\section*{Elastic isotropy in the harmonic-sum law for layout stress}

\subsection*{Problem}

An active area occupies $0<x<L$ on the surface of a homogeneous, linearly elastic half-space $z>0$. The channel runs along $x$ and the width along $y$. The two trench edges are represented by line forces on the surface at $x=0$ and $x=L$, infinitely long in $y$, each directed inward with a prescribed magnitude $F$ per width. The surface is otherwise free of traction. The deformation is plane strain, and tension counts as positive. The $N$ gates are treated as points $x_j=a+jp$, $j=0,\dots,N-1$, so that $L=2a+(N-1)p$. For an isotropic solid the surface stress $\sigma_{xx}$, averaged over the gates, is
\begin{equation}
\bar\sigma_{\mathrm{iso}}=-\frac{4}{\pi}\,\frac{F}{Np}\left[\psi\!\left(N+\frac ap\right)-\psi\!\left(\frac ap\right)\right],
\label{eq:iso}
\end{equation}
where $\psi$ is the digamma function.

\begin{enumerate}
\item[(a)] Identify the step at which isotropy enters.
\item[(b)] Derive the law for a crystal whose mirror planes include the three coordinate planes, keeping the other premises.
\item[(c)] Find the first correction for a cubic crystal with a (001) surface and a channel along [100] or [110].
\item[(d)] Evaluate it for a single-gate planar Si transistor between oxide trenches.
\end{enumerate}

\subsection*{Solution (a): where isotropy enters}

Without body forces, equilibrium is satisfied by an Airy function $\phi$:
\begin{equation}
\sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi .
\end{equation}
The strains, with $\gamma_{xz}$ the engineering shear, must obey the compatibility condition
\begin{equation}
\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=\partial_x\partial_z\gamma_{xz}.
\label{eq:compat}
\end{equation}
Neither relation contains a material property. The material enters through Hooke's law, in which the mirror planes decouple shear from extension:
\begin{equation}
\sigma_{xx}=c_{11}\varepsilon_{xx}+c_{13}\varepsilon_{zz},\qquad
\sigma_{zz}=c_{13}\varepsilon_{xx}+c_{33}\varepsilon_{zz},\qquad
\sigma_{xz}=c_{55}\gamma_{xz}.
\end{equation}
Here $c_{ij}$ are the Voigt stiffnesses in the channel frame, and the elastic energy is taken to be positive definite. With $\Delta=c_{11}c_{33}-c_{13}^2$, inversion gives $\varepsilon_{xx}=(c_{33}\sigma_{xx}-c_{13}\sigma_{zz})/\Delta$ and $\varepsilon_{zz}=(c_{11}\sigma_{zz}-c_{13}\sigma_{xx})/\Delta$. Substitution in \eqref{eq:compat} yields
\begin{equation}
c_{33}\,\partial_z^4\phi+\left(\frac{\Delta}{c_{55}}-2c_{13}\right)\partial_x^2\partial_z^2\phi+c_{11}\,\partial_x^4\phi=0 .
\end{equation}
A mode $\phi\propto e^{-skz}\sin kx$ with $k>0$ therefore requires
\begin{equation}
c_{33}s^4-\left(\frac{\Delta}{c_{55}}-2c_{13}\right)s^2+c_{11}=0 .
\label{eq:quartic}
\end{equation}
For an isotropic solid with Lam\'e constants $\lambda$ and $\mu$, one has $c_{11}=c_{33}=\lambda+2\mu$, $c_{13}=\lambda$ and $c_{55}=\mu$. Equation \eqref{eq:quartic} then reduces to $(s^2-1)^2=0$. \textbf{Isotropy enters here:} it sets both decay constants to $s=1$, whatever the moduli, which is why no elastic constant appears in \eqref{eq:iso}.

\subsection*{Solution (b): the law without isotropy}

Positive elastic energy excludes purely imaginary roots of \eqref{eq:quartic}. Two roots $s_1,s_2$ thus have positive real parts and describe fields that decay with depth. They are real or complex conjugate, so their sum and product are positive, and
\begin{equation}
s_1s_2=\sqrt{\frac{c_{11}}{c_{33}}},\qquad
s_1^2+s_2^2=\frac{\Delta}{c_{33}c_{55}}-\frac{2c_{13}}{c_{33}} .
\label{eq:vieta}
\end{equation}

A surface traction $q\cos kx$ along $+x$ imposes $\sigma_{xz}=-q\cos kx$ and $\sigma_{zz}=0$ at $z=0$, because the outward normal is $-z$. Both conditions are met by
\begin{equation}
\phi=\frac{q\sin kx}{k^2(s_2-s_1)}\left(e^{-s_1kz}-e^{-s_2kz}\right),
\end{equation}
with equal roots understood as a limit. A line force at the origin is the superposition $F\delta(x)=(F/\pi)\int_0^\infty\cos kx\,dk$. Using $\int_0^\infty e^{-skz}\sin kx\,dk=x/(x^2+s^2z^2)$ for each exponential gives
\begin{equation}
\begin{aligned}
\sigma_{xx}&=\frac{F}{\pi}\int_0^\infty\frac{s_1^2e^{-s_1kz}-s_2^2e^{-s_2kz}}{s_2-s_1}\,\sin kx\,dk\\
&=-\frac{F}{\pi}\,\frac{(s_1+s_2)\,x^3}{(x^2+s_1^2z^2)(x^2+s_2^2z^2)} .
\end{aligned}
\end{equation}
The same superposition gives $\sigma_{xz}=(z/x)\sigma_{xx}$ and $\sigma_{zz}=(z/x)^2\sigma_{xx}$. As a check of sign and magnitude, $\int_{-\infty}^{\infty}\sigma_{xz}\,dx=-F$ at every depth, so each layer is in balance with the applied force.

At the surface, for $x\neq0$,
\begin{equation}
\sigma_{xx}(x,0)=-\frac{2KF}{\pi x},\qquad K=\frac{s_1+s_2}{2}.
\label{eq:kernel}
\end{equation}
The surface is compressed ahead of the force. Squaring $K$ and inserting \eqref{eq:vieta} expresses it through the stiffnesses:
\begin{equation}
K^2=\frac{1}{4}\left(\frac{c_{11}c_{33}-c_{13}^2}{c_{33}c_{55}}-\frac{2c_{13}}{c_{33}}+2\sqrt{\frac{c_{11}}{c_{33}}}\right).
\label{eq:K}
\end{equation}

Adding the force $-F$ at $x=L$ gives, inside the active area,
\begin{equation}
\sigma_{xx}(x,0)=-\frac{2KF}{\pi}\left(\frac1x+\frac1{L-x}\right).
\end{equation}
Since $L-x_j=x_{N-1-j}$, the two edges contribute equally to the mean over the gates. The recurrence $\psi(u+1)-\psi(u)=1/u$ turns the sum into a telescoping one:
\begin{equation}
\begin{aligned}
\bar\sigma&=-\frac{4KF}{\pi N}\sum_{j=0}^{N-1}\frac1{a+jp}\\
&=-\frac{4KF}{\pi Np}\left[\psi\!\left(N+\frac ap\right)-\psi\!\left(\frac ap\right)\right]=K\,\bar\sigma_{\mathrm{iso}} .
\end{aligned}
\label{eq:law}
\end{equation}
For $s_1=s_2=1$ this recovers \eqref{eq:iso}. At fixed $a/p$ and large $N$, $\psi(N+a/p)=\ln N+O(1/N)$, so the magnitude still falls as $\ln N/N$. The relative correction $K-1$ is independent of $N$, $a$, $p$ and $F$.

\subsection*{Solution (c): first correction for a cubic crystal}

Let $C_{11}$, $C_{12}$ and $C_{44}$ be the stiffnesses in the cube axes, and define
\begin{equation}
r=\frac{C_{12}}{C_{11}},\qquad \eta=1-\frac{C_{11}-C_{12}}{2C_{44}} .
\end{equation}
Isotropy corresponds to $\eta=0$, and $C_{44}/C_{11}=(1-r)/[2(1-\eta)]$. With $z$ along [001], both channel directions have $c_{33}=C_{11}$, $c_{13}=C_{12}$ and $c_{55}=C_{44}$.

For a [100] channel $c_{11}=C_{11}$, and \eqref{eq:K} becomes
\begin{equation}
K_{100}^2=1-\frac{1+r}{2}\,\eta .
\label{eq:K100}
\end{equation}
For a [110] channel, a unit strain along $x$ has, in the cube axes, two normal components $1/2$ and an engineering shear of 1. Its elastic energy $c_{11}/2$ gives $c_{11}=(C_{11}+C_{12})/2+C_{44}$, and hence
\begin{equation}
K_{110}^2=\frac12-\frac{1+2r}{4}\,\eta+\frac12\sqrt{1+\frac{(1-r)\eta}{2(1-\eta)}} .
\label{eq:K110}
\end{equation}
Expand in $\eta$ at fixed $r$. The square root in \eqref{eq:K110} is $1+(1-r)\eta/4+O(\eta^2)$, so that $K_{110}^2=1-(1+5r)\eta/8+O(\eta^2)$. Taking square roots gives the \textbf{first corrections}
\begin{equation}
K_{100}-1=-\frac{1+r}{4}\,\eta+O(\eta^2),\qquad
K_{110}-1=-\frac{1+5r}{16}\,\eta+O(\eta^2).
\label{eq:first}
\end{equation}
For positive $r$ and $\eta$, both first-order terms weaken the compression.

\subsection*{Solution (d): single-gate silicon transistor}

For $N=1$ the gate lies midway between the trenches, the pitch drops out, and \eqref{eq:law} reads
\begin{equation}
\bar\sigma=-\frac{4KF}{\pi a}.
\label{eq:single}
\end{equation}
The compiled values for Si (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. They give $r=0.386$ and $\eta=0.360$.

Assume, as model parameters, that each oxide trench exerts $F=30$~N/m and that the gate lies $a=250$~nm from each edge. The isotropic law then predicts $\bar\sigma_{\mathrm{iso}}=-152.8$~MPa. In the table, the first-order row follows from \eqref{eq:first}, and the other rows from \eqref{eq:K100}, \eqref{eq:K110} and \eqref{eq:single}. The stresses belong to the model, since they rest on the assumed $F$ and $a$.

\begin{center}
\begin{tabular}{lcc}
\hline
Channel direction & [100] & [110] \\
\hline
$K$ & $0.866$ & $0.939$ \\
$K-1$, first order (\%) & $-12.5$ & $-6.6$ \\
$K-1$, all orders (\%) & $-13.4$ & $-6.1$ \\
$\bar\sigma$ (MPa) & $-132.3$ & $-143.5$ \\
$\bar\sigma-\bar\sigma_{\mathrm{iso}}$ (MPa) & $20.5$ & $9.3$ \\
\hline
\end{tabular}
\end{center}

In both directions the first-order term reproduces the full correction to better than a tenth of that correction. The correction for [100] is more than twice that for [110]. At equal $F$ and $a$, the [110] channel carries $1.08$ times the compression of the [100] channel, whereas \eqref{eq:iso} assigns both the same stress.

The anisotropy $\eta$ is varied in the figure at the fixed Si ratio $r=0.386$, and the full factor $K$ for each channel direction is compared with its first-order form \eqref{eq:first}. Up to the Si value $\eta=0.360$ the straight lines stay close to the full curves. At larger anisotropy $K_{100}$ falls increasingly below its line, while $K_{110}$ passes through a minimum and turns back toward the isotropic value, which the first-order term cannot describe.

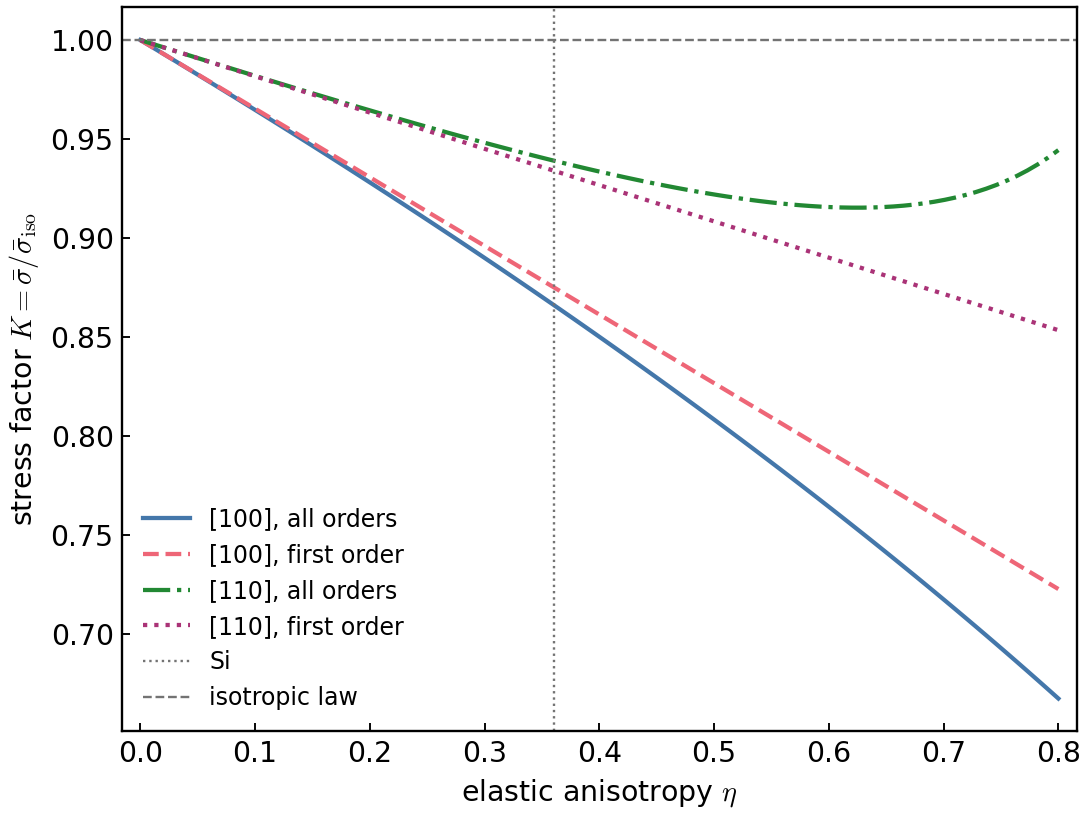

\textbf{Answer.} For prescribed surface line forces and plane strain in a homogeneous half-space whose mirror planes include the three coordinate planes, dropping isotropy multiplies the harmonic-sum law by $K$. With the stiffnesses of Si and a (001) surface, the compression at the gate falls by $6.1$\% for a [110] channel and by $13.4$\% for a [100] channel. The factor $K$ cancels from the stress ratio of any two layouts with the same orientation.